\section*{Worked problem: spin-selective mode mixing at filling factors $(2,-1)$}

\subsection*{Statement}

A model junction in hBN-encapsulated graphene has an n region at $\nu_1=2$ and a p region at $\nu_2=-1$. Conventions: $e>0$; $G=I/V$; the noise $S$ is the one-sided, zero-frequency spectral density of the current; the Fano factor is $F=S/(2eI)$.

Data and assumptions:
\begin{itemize}
\item The n contact is at $V=0.5$ mV and the p contact is grounded. The temperature is zero and the contacts are ideal.
\item A region of filling factor $\nu$ has $|\nu|$ chiral edge modes. The modes of the two regions run in the same direction along the interface.
\item Assumed spins: the n region has one spin-up and one spin-down mode; the p region has one spin-down mode.
\item Assumed mixing: complete between modes of equal spin, absent between opposite spins. It is quasi-elastic, so that particles are conserved at each energy.
\end{itemize}

Find (a) the conductance and current, (b) the Fano factor and noise, and (c) the conductance of an n-p-n device with filling factors $(2,-1,2)$ and the same mixing rules at both interfaces. Compare each with complete mixing of all modes.

\subsection*{Solution}

\textbf{(a) Conductance.} A mode filled from a contact at potential $U$ carries the current $(e^2/h)U$. Take a group of modes that mix completely: $a$ arrive from the n side at $V$, and $b$ from the p side at zero potential. All $a+b$ modes leave at a common potential $u$. Current conservation gives
\begin{equation}
(a+b)\,u=aV \quad\Rightarrow\quad u=\frac{a}{a+b}\,V .
\end{equation}
Of the outgoing modes, $b$ enter the p region, so
\begin{equation}
I=\frac{e^2}{h}\,b\,u,\qquad G=\frac{e^2}{h}\,\frac{ab}{a+b}.
\end{equation}
Without spin mixing, each spin is its own group:
\begin{equation}
G=\frac{e^2}{h}\sum_{s=\uparrow,\downarrow}\frac{a_s b_s}{a_s+b_s}.
\end{equation}
Here $(a_\uparrow,b_\uparrow)=(1,0)$ and $(a_\downarrow,b_\downarrow)=(1,1)$. The spin-up mode returns to the n contact and contributes nothing. With $e^2/h=38.7\ \mu\mathrm{S}$,
\begin{equation}
G=\frac12\,\frac{e^2}{h}=19.4\ \mu\mathrm{S},\qquad
I=GV=9.69\ \mathrm{nA}.
\end{equation}
If all modes mix, they form one group with $(a,b)=(2,1)$:
\begin{equation}
G_{\rm all}=\frac23\,\frac{e^2}{h}=25.8\ \mu\mathrm{S},\qquad
I_{\rm all}=12.9\ \mathrm{nA}.
\end{equation}
Spin selection lowers the conductance to $3/4$ of this value.

\textbf{(b) Noise.} In an energy window of width $eV$, one contact fills its modes and the other leaves them empty. After mixing, the occupation $f$ in this window is $b/(a+b)$, hence
\begin{equation}
\int f(1-f)\,dE=eV\,\frac{ab}{(a+b)^2}.
\end{equation}
Assume that each outgoing mode has an independent binomial source $\delta i_k$ with spectral density
\begin{equation}
S_0=\frac{2e^2}{h}\int f(1-f)\,dE .
\end{equation}
The incoming modes are noiseless at zero temperature, so the total outgoing current cannot fluctuate at zero frequency. Let the compensating shift be shared equally by the $a+b$ modes. The current into the p region then fluctuates by
\begin{equation}
\delta I=\sum_{k\in p}\delta i_k-\frac{b}{a+b}\sum_{k}\delta i_k .
\end{equation}
The $b$ sources in p modes have weight $a/(a+b)$, and the $a$ others have weight $-b/(a+b)$. Therefore
\begin{equation}
S=S_0\,\frac{ba^2+ab^2}{(a+b)^2}=S_0\,\frac{ab}{a+b},
\qquad F=\frac{S}{2eI}=\frac{ab}{(a+b)^2}.
\end{equation}
The spin-up group is noiseless and carries no current into the p region. The spin-down group gives
\begin{equation}
F=\frac14,\qquad \frac{S}{2e}=FI=2.42\ \mathrm{nA}.
\end{equation}
Complete mixing of all modes gives
\begin{equation}
F_{\rm all}=\frac29,\qquad \frac{S_{\rm all}}{2e}=2.87\ \mathrm{nA}.
\end{equation}
Spin selection thus raises the Fano factor but lowers the noise at this bias.

Spin-selective mixing gives more noise than complete mixing of all modes at equal current, but less at the same bias of 0.5 mV, as the plot of $S/2e$ against $I$ for the p-n junction at zero temperature shows. The slope of each line is its Fano factor; the points mark the given bias, at which the spin-selective junction carries the smaller current.

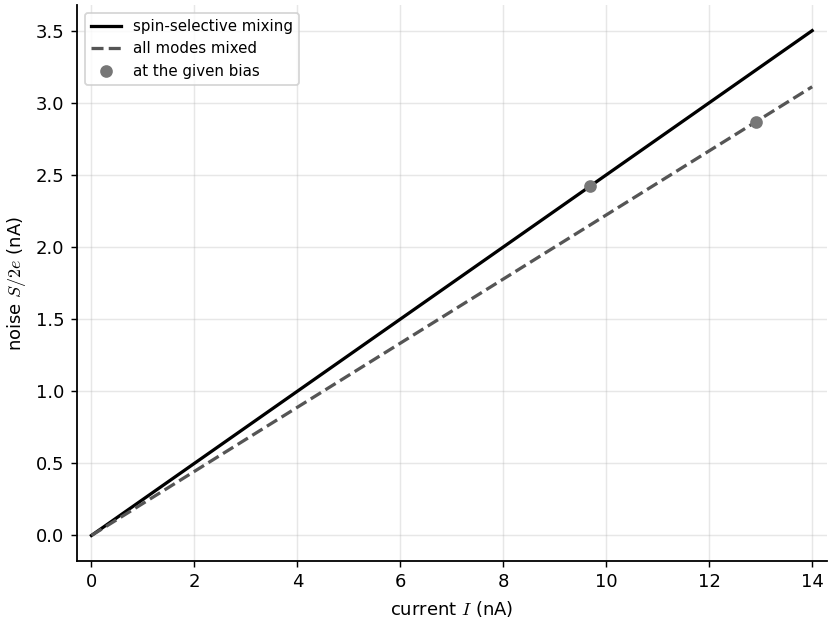

\textbf{(c) The n-p-n device.} Put the left contact at $V$ and ground the right one. For one group, let $a$ modes belong to each outer region and $b$ to the centre. The central modes carry the output potential $u_1$ of the left interface to the right one, and $u_2$ back:
\begin{equation}
(a+b)u_1=aV+bu_2,\qquad (a+b)u_2=bu_1 .
\end{equation}
Elimination gives
\begin{equation}
u_1=\frac{a+b}{a+2b}\,V,\qquad u_2=\frac{b}{a+2b}\,V .
\end{equation}
The net current through the centre is $(e^2/h)\,b(u_1-u_2)$, so
\begin{equation}
G_{npn}=\frac{e^2}{h}\,\frac{ab}{a+2b}.
\end{equation}
The spin-up group again gives zero. The spin-down group has $a=b=1$:
\begin{equation}
G_{npn}=\frac13\,\frac{e^2}{h}=12.9\ \mu\mathrm{S}.
\end{equation}
With all modes mixed, $(a,b)=(2,1)$ and
\begin{equation}
G_{npn,\rm all}=\frac12\,\frac{e^2}{h}=19.4\ \mu\mathrm{S}.
\end{equation}

\subsection*{Results}

\begin{center}
\begin{tabular}{lcc}
Quantity & Spin-selective & All modes mixed\\ \hline
$G$, p-n & $\frac12\,e^2/h$ & $\frac23\,e^2/h$\\
$F$, p-n & $\frac14$ & $\frac29$\\
$G$, n-p-n & $\frac13\,e^2/h$ & $\frac12\,e^2/h$
\end{tabular}
\end{center}